Fluence to form the altered layer of an alloy

A binary target of atoms A and B is bombarded by a uniform ion beam. Ion impacts mix a surface layer of thickness d. Preferential loss of one component changes the composition of this layer until the sputtered flux has the composition of the bulk. Two derivations of the fluence that this change requires follow.

1. Conventions and result

Φ is the fluence, the number of incident ions per unit area since the start of bombardment. N is the total atomic density, A and B together. The atomic fractions in the mixed layer are cA and cB, with cA + cB = 1. The fixed fractions in the bulk are xA and xB, with xA + xB = 1, and both are positive.

The yields yA and yB are positive and refer to unit surface fraction: one ion removes on average yA cA atoms of A and yB cB atoms of B. The total yield is therefore

Y = yA cA + yB cB.   (1)

The following premises hold in both derivations.

(a) The layer is well mixed, so its surface fraction equals its mean fraction.
(b) N and d are constant, and N has the same value in the layer and in the bulk.
(c) yA and yB depend neither on composition nor on fluence.
(d) Bulk atoms enter the layer through the recession of the target alone. There is no diffusion or segregation across the inner boundary.
(e) Incident ions are not retained, and sputtered atoms do not return.

With the abbreviation

K = yA xB + yB xA,   (2)

the result is

cA(Φ) = cA∞ + [cA(0) − cA∞] exp(−Φ/Φc),   (3)

Φc = N d / K,   cA∞ = yB xA / K.   (4)

The yields in K are crossed with the bulk fractions: the yield of A is multiplied by the bulk fraction of B, and the reverse.

2. First derivation: balance of the layer

Consider unit area of the target and a small fluence increment dΦ. The layer holds N d atoms, of which N d cA are A.

Sputtering removes yA cA dΦ atoms of A and Y dΦ atoms in total. Since N and d are constant, the number of atoms in the layer is constant. The inner boundary must therefore take in Y dΦ atoms as it advances into the bulk. A fraction xA of these are A. The change in the number of A atoms is intake minus loss:

N d dcA/dΦ = xA (yA cA + yB cB) − yA cA.   (5)

The terms in yA combine to −(1 − xA) yA cA = −xB yA cA. Hence

N d dcA/dΦ = yB xA cB − yA xB cA.   (6)

Each term of equation (6) describes an exchange that changes the composition. The first is the loss of a B atom followed by the intake of an A atom. The second is the loss of an A atom followed by the intake of a B atom. Replacement of an atom by one of its own kind has dropped out, and this produces the crossed products in K.

Substitution of cB = 1 − cA gives

N d dcA/dΦ = yB xA − K cA.   (7)

The right side vanishes at cA = yB xA/K, which is cA∞ of equation (4). Let u = cA − cA∞. Then equation (7) becomes

du/dΦ = −(K/N d) u,   (8)

with the solution u(Φ) = u(0) exp(−K Φ/N d). Written in terms of cA, this is equation (3) with Φc = N d/K.

3. Second derivation: survival of the atoms that have entered

This route follows individual atoms from their entry into the layer to their emission. The composition is then the sum over all entry times of the atoms that are still present. The target starts with bulk composition throughout, so cA(0) = xA.

In an increment dΦ, yA cA dΦ atoms of A leave out of the N d cA present. In a well-mixed layer all A atoms have the same chance of leaving, whatever their time of entry. That chance is a dΦ, with

a = yA/(N d),   b = yB/(N d),   (9)

where b is the corresponding quantity for B. An A atom that is in the layer at fluence φ is therefore still there at Φ with probability exp[−a(Φ − φ)].

Let r(φ) dφ be the number of bulk atoms that enter during dφ, divided by N d. The A atoms present at Φ are the survivors of the initial population and the survivors of all later entries:

cA(Φ) = xA exp(−aΦ) + xA ∫₀^Φ r(φ) exp[−a(Φ − φ)] dφ.   (10)

For B, the same reasoning gives

cB(Φ) = xB exp(−bΦ) + xB ∫₀^Φ r(φ) exp[−b(Φ − φ)] dφ.   (11)

The intake r is still unknown. It is fixed by the constant number of atoms in the layer, which requires cA + cB = 1 at every fluence.

Intake equals loss, and every atom leaves at rate a or b per unit fluence. Thus r lies between the smaller and the larger of a and b, and its Laplace transform R(s) = ∫₀^∞ r(Φ) exp(−sΦ) dΦ exists for s > 0. The integrals in equations (10) and (11) are convolutions, so the transforms of cA and cB are

CA(s) = xA (1 + R)/(s + a),   CB(s) = xB (1 + R)/(s + b).   (12)

The transform of 1 is 1/s. The condition CA + CB = 1/s gives

1 + R = (s + a)(s + b) / {s [xA(s + b) + xB(s + a)]}.   (13)

Because xA + xB = 1, the square bracket equals s + k, with

k = xA b + xB a = K/(N d).   (14)

Insertion of equation (13) into equation (12) cancels the factor s + a:

CA(s) = xA (s + b) / [s (s + k)].   (15)

The partial fractions of this expression are

CA(s) = xA (b/k)/s + xA (1 − b/k)/(s + k).   (16)

Term-by-term inversion yields

cA(Φ) = xA b/k + xA (1 − b/k) exp(−kΦ).   (17)

Since xA b/k = yB xA/K = cA∞ and 1/k = N d/K = Φc, equation (17) is equation (3) for cA(0) = xA. The survival constants a and b of the separate species do not appear as exponents in the composition. The constant number of atoms couples the two populations and leaves the single constant k.

Equation (13) also supplies the intake. Inversion of R and multiplication by N d give the total yield during the transient:

Y(Φ) = Y∞ + (Y0 − Y∞) exp(−Φ/Φc),   (18)

Y0 = yA xA + yB xB,   Y∞ = yA yB/K.   (19)

The difference of the two limits is

Y0 − Y∞ = xA xB (yA − yB)²/K.   (20)

It is not negative, so the total yield does not rise while the layer forms from a target of bulk composition. In the steady state yA cA∞ = xA Y∞, and the sputtered flux has the bulk composition.

4. What each route assumes

Both routes use premises (a) to (e) and treat an area with so many atoms that mean numbers describe it. They use these premises in different ways.

The first route uses mixing as an equality of surface fraction and layer mean. It needs the present composition and no record of when an atom entered. It holds for any starting fraction cA(0) of a uniformly mixed layer above a uniform bulk. Constant yields make equation (7) linear with constant coefficients, and this makes the relaxation exponential.

The second route uses mixing as an equal chance of emission for all atoms of one species, independent of their time of entry. Constant yields make the survival probabilities exponential. As written, it assumes that the layer starts with bulk composition. The constant number of atoms enters as the condition that determines the unknown intake, whereas the first route inserts the intake directly into the balance.

Neither route requires a constant ion flux, because fluence is the independent variable. A constant flux j is needed when Φc is converted into a time Φc/j.

5. Model Ti-W target

Take A = Ti and B = W, with a bulk Ti fraction of 0.3, a mixed layer of 2 nm and Ar⁺ ions of 500 eV. The assumed model parameters at this energy are yTi = 0.8 and yW = 0.5 atoms per ion at unit surface fraction, and N = 6 × 10²² cm⁻³. The results below belong to this model.

Equation (2) gives K = 0.710. The layer holds N d = 1.20 × 10¹⁶ atoms/cm², and the fluence constant is

Φc = 1.69 × 10¹⁶ ions/cm².

The steady Ti fraction is 0.211, below the bulk value, so the layer becomes richer in W. The depth removed follows from integration of Y/N:

z(Φ) = (1/N) {Y∞ Φ + (Y0 − Y∞) Φc [1 − exp(−Φ/Φc)]}.   (21)

For a start with bulk composition, the Ti fraction and the removed depth are:

Φ = Φc: cTi = 0.244, z = 1.63 nm
Φ = 2Φc: cTi = 0.223, z = 3.24 nm
Φ = 3Φc: cTi = 0.216, z = 4.83 nm

A formation fluence requires a criterion. If the layer counts as formed when the deviation from the steady fraction has fallen to a part ε of its initial value, equation (3) gives

Φε = Φc ln(1/ε).   (22)

For ε = 0.05 this is 5.06 × 10¹⁶ ions/cm². At a constant flux of 5 × 10¹⁵ ions/(cm² s), it is reached after 10.1 s.

The relaxation of the layer by equation (3) is plotted for a start with bulk composition, together with the Ti fraction yTi cTi/Y of the sputtered flux, at fixed xTi = 0.3, d = 2 nm, N = 6 × 10²² cm⁻³, yTi = 0.8 and yW = 0.5. The Ti fraction of the layer falls from the bulk value towards 0.211, while that of the flux falls from 0.407 towards the bulk value. The vertical line marks Φε for ε = 0.05, where both curves are already close to their limits.

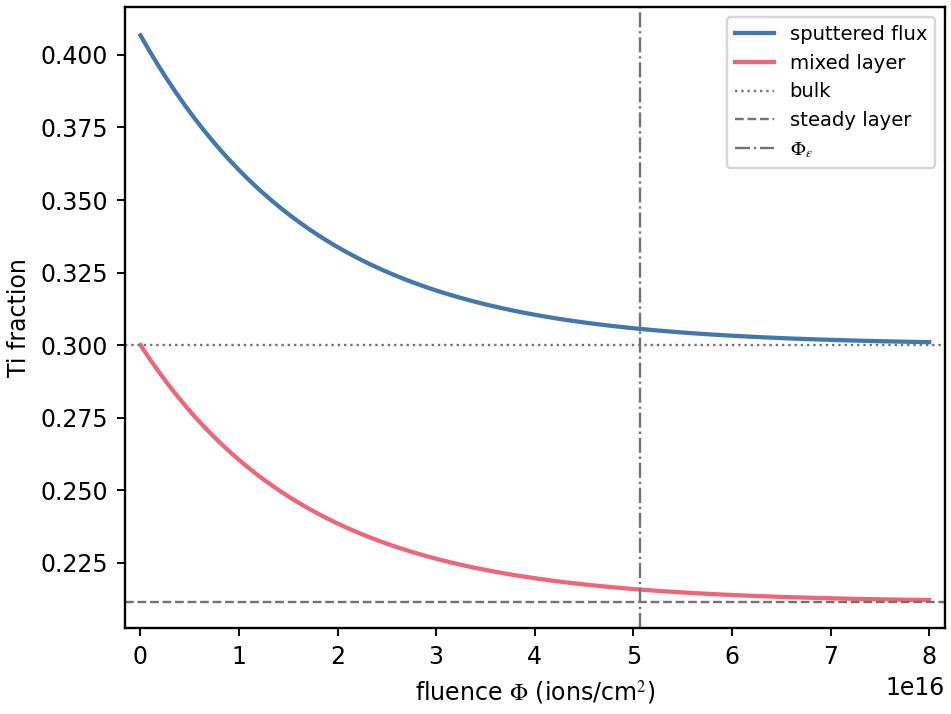

The crossed weights matter for the number. The initial total yield Y0 = 0.590 contains the uncrossed products, and K + Y0 = yTi + yW. Replacing K by Y0 would give 2.03 × 10¹⁶ ions/cm², which is larger than the Φc of this model.

The Ti emitted in excess of the bulk proportion during the whole transient equals the Ti lost from the layer, N d (xTi − cTi∞) = 1.06 × 10¹⁵ atoms/cm².